# Porosity and surface area of a nanotube sponge coated with Al₂O₃

## Result

Let a rigid random solid consist of freely overlapping bodies of radius $R$, placed by a homogeneous Poisson process. The bodies are either infinitely long straight fibres ($m=2$) or spheres ($m=3$). The porosity $\varepsilon$ is the void fraction, initially $\varepsilon_0$, and $s$ is the solid–void interface area per total volume.

The coating is taken to be conformal and the void fully accessible: a film of thickness $h$ fills every void point within a distance $h$ of the initial solid, even in pockets that have become enclosed. Then

$$\varepsilon=\varepsilon_0^{(1+h/R)^m},\qquad s=-\frac{d\varepsilon}{dh}=\frac{m\,\varepsilon\ln(1/\varepsilon)}{R+h}.\tag{1}$$

Define $\varepsilon_*=\exp[-(m-1)/m]$, which is $e^{-1/2}$ for fibres and $e^{-2/3}$ for spheres. If $\varepsilon_0>\varepsilon_*$, the area has a single maximum $s_*$, reached at $\varepsilon=\varepsilon_*$, with

$$R+h_*=R\left[\frac{m-1}{m\ln(1/\varepsilon_0)}\right]^{1/m},\qquad s_*=\frac{(m-1)\,\varepsilon_*}{R+h_*}.\tag{2}$$

If $\varepsilon_0\le\varepsilon_*$, the area decreases from the start.

## Problem

A carbon nanotube sponge of volume $V$ = 1 cm³ is coated with Al₂O₃ by atomic layer deposition. Model it as the fibre network above, counting the tube interiors as solid. All of the following parameters are assumed, so the results are those of the model:

- outer tube radius $R$ = 10 nm;
- initial porosity $\varepsilon_0$ = 0.99;
- density of the uncoated solid $\rho_t$ = 2.0 g/cm³;
- film density $\rho_f$ = 3.0 g/cm³;
- growth per cycle $g$ = 0.1 nm, constant from the first cycle, so that $h=Ng$ after $N$ cycles.

Treat $N$ as continuous. The atomic masses are 26.98 amu for Al and 16.00 amu for O.

(a) Derive Eqs. (1) and (2).

(b) Find the tube length per volume, the initial area, and the position and height of the area maximum.

(c) Find the porosity, area per volume, bulk density and area per mass initially, at the maximum, and after 200 and 1000 cycles.

(d) Find the peak consumption of Al(CH₃)₃ per cycle.

(e) Locate the maximum for spheres with the same $R$, $\varepsilon_0$ and $g$.

## Solution

**(a) Derivation.** A point remains void if no fibre axis, or no sphere centre, lies within $r=R+h$ of it. The number of axes or centres within that distance is Poisson distributed. If its mean is $x$, the probability of finding none is $\varepsilon=e^{-x}$.

Let $\lambda$ be the axis length per volume. Axes of one direction, contributing $d\lambda$, pierce a plane perpendicular to them at $d\lambda$ points per area. Those passing within $r$ of the test point pierce a disc of area $\pi r^2$. Summing over directions gives $x=\pi\lambda r^2$ for any orientation distribution. For spheres of number density $n$, the mean is $x=\tfrac43\pi n r^3$. In both cases

$$x=x_0\,(r/R)^m,\qquad x_0=\ln(1/\varepsilon_0),$$

and $\varepsilon=e^{-x}$ becomes the first part of Eq. (1).

An added thickness $dh$ fills a volume $s\,dh$ per total volume, so $s=-d\varepsilon/dh$. Since $dx/dh=mx/r$,

$$s=\frac{m\,x\,e^{-x}}{r},$$

which is the second part. For fibres this equals $2\pi r\lambda\,\varepsilon$: the area of all cylinders multiplied by the fraction not buried in other cylinders.

A further derivative gives

$$\frac{ds}{dh}=\frac{m\,x\,e^{-x}}{r^2}\,(m-1-mx).$$

Because $x$ increases with $h$, the slope changes from positive to negative once, at $x_*=(m-1)/m$, provided $x_0<x_*$. Inserting $x_*$ into the expressions for $x$ and $s$ gives Eq. (2). If $x_0\ge x_*$, the slope is negative for every $h>0$.

**(b) Initial state and maximum.** With $m=2$ and $x_0$ = 0.01005,

$\lambda=x_0/(\pi R^2)$ = 0.01005/[π (10 nm)²] = 3.20 × 10⁹ cm⁻²,

$s_0=2x_0\varepsilon_0/R$ = 2 × 0.01005 × 0.99/(10 nm) = 0.00199 nm⁻¹ = 1.99 m²/cm³.

The initial porosity exceeds $\varepsilon_*$ = 0.607, so a maximum exists. It lies at

$R+h_*=R/\sqrt{2x_0}$ = 70.5 nm,

that is, at $h_*$ = 60.5 nm or $N_*=h_*/g$ = 605 cycles. Its height is

$s_*$ = 0.607/(70.5 nm) = 8.60 m²/cm³.

**(c) Evolution.** The film occupies the volume fraction $\varepsilon_0-\varepsilon$, so the bulk density is

$$\rho=\rho_t(1-\varepsilon_0)+\rho_f(\varepsilon_0-\varepsilon),$$

and the area per mass is $s/\rho$.

| $N$ | $h$ (nm) | $\varepsilon$ | $s$ (m²/cm³) | $\rho$ (g/cm³) | $s/\rho$ (m²/g) |
|---|---|---|---|---|---|
| 0 | 0 | 0.99 | 1.99 | 0.0200 | 99.5 |
| 200 | 20 | 0.914 | 5.51 | 0.249 | 22.1 |
| 605 | 60.5 | 0.607 | 8.60 | 1.17 | 7.35 |
| 1000 | 100 | 0.296 | 6.55 | 2.10 | 3.12 |

Between the start and the maximum, the area per volume rises by a factor of 4.32 and the density by a factor of 58.5. The area per mass therefore falls by a factor of 13.5.

**(d) Precursor consumption.** The sample mass $M=\rho V$ grows at the rate $dM/dN=\rho_f\,g\,sV$, which peaks together with $s$:

$(dM/dN)_*$ = (3.0 g/cm³)(0.1 nm)(8.60 m²) = 2.58 mg per cycle.

One Al₂O₃ unit has the mass $m_u$ = 101.96 amu and takes two precursor molecules. The peak consumption is thus $(2/m_u)(dM/dN)_*$ = 3.05 × 10¹⁹ molecules per cycle, against 7.05 × 10¹⁸ at the start.

**(e) Spheres.** With $m=3$, the maximum lies at $\varepsilon_*$ = 0.513. Equation (2) gives $h_*$ = 30.5 nm, or 305 cycles, and $s_*$ = 25.4 m²/cm³. For these parameters the sphere network reaches its maximum in fewer cycles than the fibre network, at a lower porosity and with a larger area.

How does the shape of the bodies change the rise and fall of the area during coating? The plot shows $s$ from Eq. (1) against the number of cycles for both networks, with $R$ = 10 nm, $\varepsilon_0$ = 0.99 and $g$ = 0.1 nm. The spheres pass through a high, narrow peak at 305 cycles and have lost almost all their area by 1000 cycles, whereas the fibres reach a lower, broad maximum at 605 cycles and then lose area slowly.

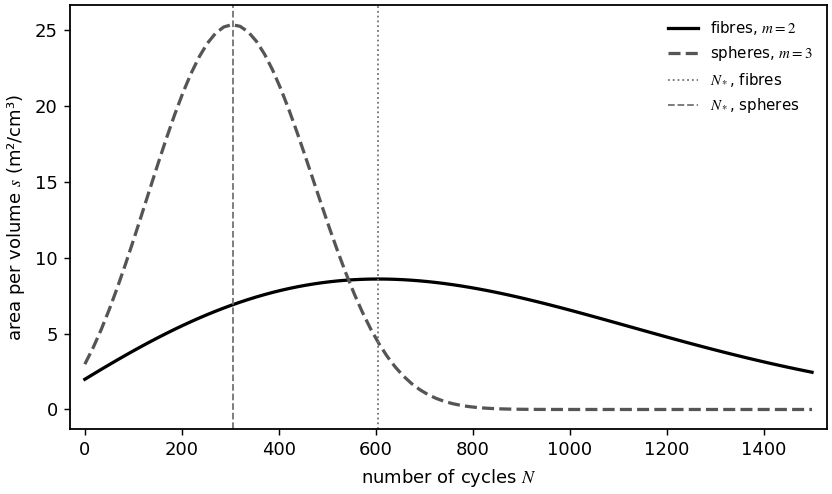

